Appendix: Permittivity and conductivity of a semiconductor rod from total reflection in a coaxial cell

Conventions and the axial cell

Fields vary as exp(iωt), and the relative permittivity is ε* = ε_r − iσ/(ωε₀), with ε_r and the conductivity σ independent of frequency. All media are nonmagnetic, and conductors are perfect. V0 and R denote the Fourier transforms of the incident and reflected voltage pulses at the sample plane. The feed line is air-filled, with characteristic impedance Z₀. The load admittance in units of 1/Z₀ is then

y = (V0 − R)/(V0 + R).

Let a sample of length d first fill the end of the line, with an ideal open circuit behind it. At a distance s into the sample the voltage is proportional to cos[k(d − s)], where k = ω√ε*/c. The line equations give a current proportional to i(√ε*/Z₀) sin[k(d − s)]. With z = kd this means y = i√ε* tan z, or

ε* = [c/(iωd)] y z cot z.

Setting z cot z = 1 gives the lumped-capacitor estimate, which equals ε* tan z/z. Its relative error is z²/3 to leading order, and it diverges as z approaches π/2.

The radial cell

Now let a rod of radius a and height h stand between the flat end of the inner conductor and an end plate. Its end contacts have no voltage drop, and the axial field E does not vary along the height. Maxwell's equations give (1/r) d(r dE/dr)/dr + k²E = 0. The solution that is regular on the axis is E(r) = E₀J₀(kr).

The total current is the integral of iωε₀ε*E over the cross-section, and the rim voltage is hE(a). Since the integral of rJ₀(kr) from 0 to a is aJ₁(ka)/k, the admittance is

y = iωC₀Z₀ε* · 2J₁(x)/[xJ₀(x)], with x = ka and C₀ = ε₀πa²/h.

The factor xJ₀(x)/[2J₁(x)] thus takes the place of z cot z. The lumped estimate y/(iωC₀Z₀) has the leading relative error x²/8 and diverges at the first zero of J₀, x = 2.40.

Calibration by three references

A linear junction between the instrument and the rim turns y into a reading m by a bilinear map. Three references at the rim terminals fix this map: a match (y = 1, reading m_L), an open circuit (y = 0, reading m_O) and a short circuit (y → ∞, reading m_S). A bilinear map preserves the cross-ratio, so

y = (m_S − m_L)(m − m_O)/[(m_O − m_L)(m − m_S)].

The problem

A model doped-semiconductor rod has a = 3 mm and h = 3 mm, each with standard uncertainty 0.005 mm. The line has Z₀ = 50 Ω. The following readings were made for this exercise and rounded.

At 3 GHz:
match: Re 0.030, Im 0.020
open: Re 0.878, Im −0.332
short: Re −0.761, Im 0.276
rod: Re −0.260, Im −0.569

At 6 GHz:
match: Re −0.040, Im 0.050
open: Re 0.611, Im −0.581
short: Re −0.561, Im 0.620
rod: Re −0.755, Im 0.152

Each real and imaginary part has an independent error of standard deviation u = 0.001, rounding included. Find ε_r and σ with their standard uncertainties.

Inversion

The cross-ratio gives these admittances:

3 GHz: Re y = 0.264, Im y = 1.04
6 GHz: Re y = 0.415, Im y = 2.57

Put q = x² and g(q) = xJ₁(x)/J₀(x). Because ε* = q[c/(ωa)]², the admittance relation becomes

g(q) = G, with G = μ₀ωhy/(2πiZ₀).

The identities d(xJ₁)/dx = xJ₀ and dJ₀/dx = −J₁ give dg/dq = (q + g²)/(2q). A Newton step is therefore

q → q − 2q(g − G)/(q + g²).

The continued fraction g = q/(2 − q/(4 − …)), cut after the 4, supplies the start q = 2G/(1 + G/4). Three steps give

3 GHz: Re q = 0.445, Im q = −0.106
6 GHz: Re q = 1.78, Im q = −0.212

From ε_r = Re ε* and σ = −ωε₀ Im ε* follow

3 GHz: ε_r = 12.50, σ = 0.499 S/m
6 GHz: ε_r = 12.50, σ = 0.498 S/m

The equation g = G has further roots. Newton steps that start from the first positive zero of J₁, x = 3.83, lead to ε_r = 426 at the lower frequency and 119 at the higher one. These values differ from each other, and from the values above, by more than a factor of three. With the search confined to these two roots at each frequency, a constant ε_r selects the first pair.

The lumped estimate, applied to the same admittances, gives ε_r = 13.2 and 16.4, with σ = 0.561 and 0.881 S/m. In this model its rise with frequency comes from the radial field profile and is no property of the rod.

The lumped estimate of ε_r climbs ever more steeply above the constant value of the rod as the frequency rises, and the estimates from the two rod readings follow this curve. The curve is computed from the radial admittance with a = 3 mm, ε_r = 12.50 and σ = 0.499 S/m held fixed, the material values being those found at 3 GHz.

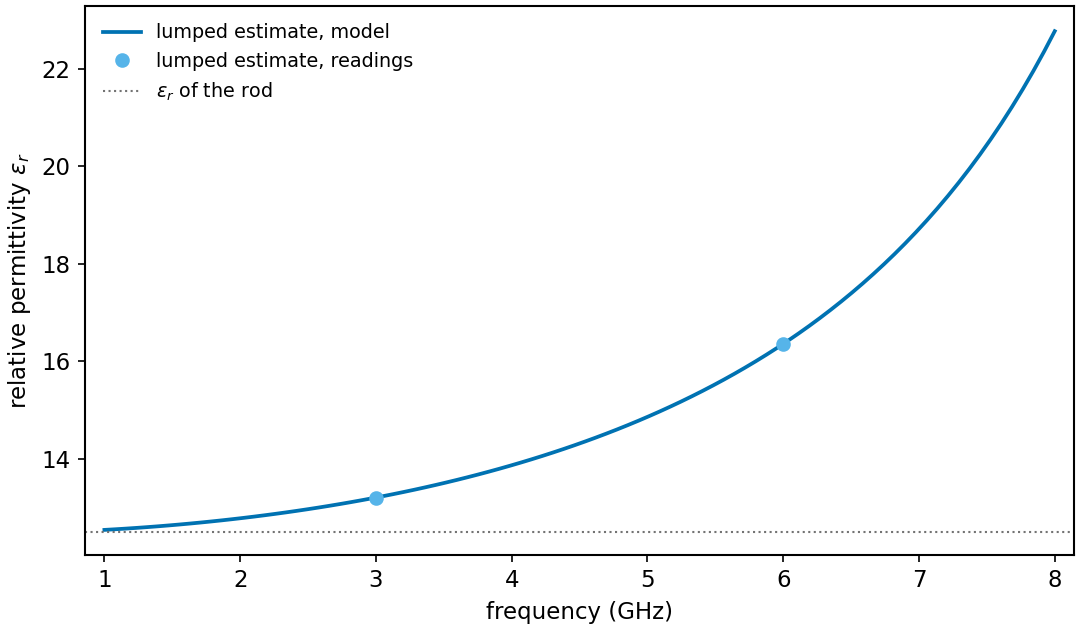

How errors carry through

Define the sensitivity S = d ln y/d ln ε* at fixed a, h and ω. The derivative of g gives

S = (q + g²)/(2g).

An error in the readings therefore changes ε* by δε* = (ε*/S) δ ln y. Differentiating the cross-ratio gives the four coefficients of δ ln y:

for δm: (m_O − m_S)/[(m − m_O)(m − m_S)]
for δm_O: −(m − m_L)/[(m − m_O)(m_O − m_L)]
for δm_S: (m − m_L)/[(m_S − m_L)(m − m_S)]
for δm_L: −(m_O − m_S)/[(m_S − m_L)(m_O − m_L)]

Let Λ be the square root of the sum of their squared moduli. The real and imaginary parts of each reading error are uncorrelated and of equal variance. Multiplication by a complex number preserves this property, so Re ε* and Im ε* each have the standard deviation

s = u|ε*/S|Λ,

and σ has the standard deviation ωε₀s. The results are

3 GHz: |S| = 1.06, Λ = 2.93, s = 0.036, ωε₀s = 0.0059 S/m
6 GHz: |S| = 1.34, Λ = 3.74, s = 0.035, ωε₀s = 0.012 S/m

For both parameters the two frequencies agree within twice the standard deviation of their difference. Means weighted by inverse variance are therefore formed, with weights w_j for ε_r and v_j for σ, each set summing to 1.

Errors in the dimensions are common to both frequencies and do not average out. At fixed y and h the root q is fixed, so δε*/ε* = −2δa/a. At fixed y and a, G is proportional to h, so δε*/ε* = δh/(hS). To first order, with the weights held fixed, the means shift by

δε_r = −2ε_r δa/a + (δh/h) Σ w_j Re(ε*_j/S_j)
δσ = −2σ δa/a − (δh/h) Σ v_j ω_jε₀ Im(ε*_j/S_j)

The standard uncertainties from the three independent sources are

readings: 0.025 in ε_r, 0.0053 S/m in σ
radius: 0.042 in ε_r, 0.0017 S/m in σ
height: 0.018 in ε_r, 6.6 × 10⁻⁴ S/m in σ

The radius contributes most to the uncertainty of ε_r, and the readings contribute most to that of σ. Adding the variances gives the result for the model rod:

ε_r = 12.50 ± 0.05
σ = 0.499 ± 0.006 S/m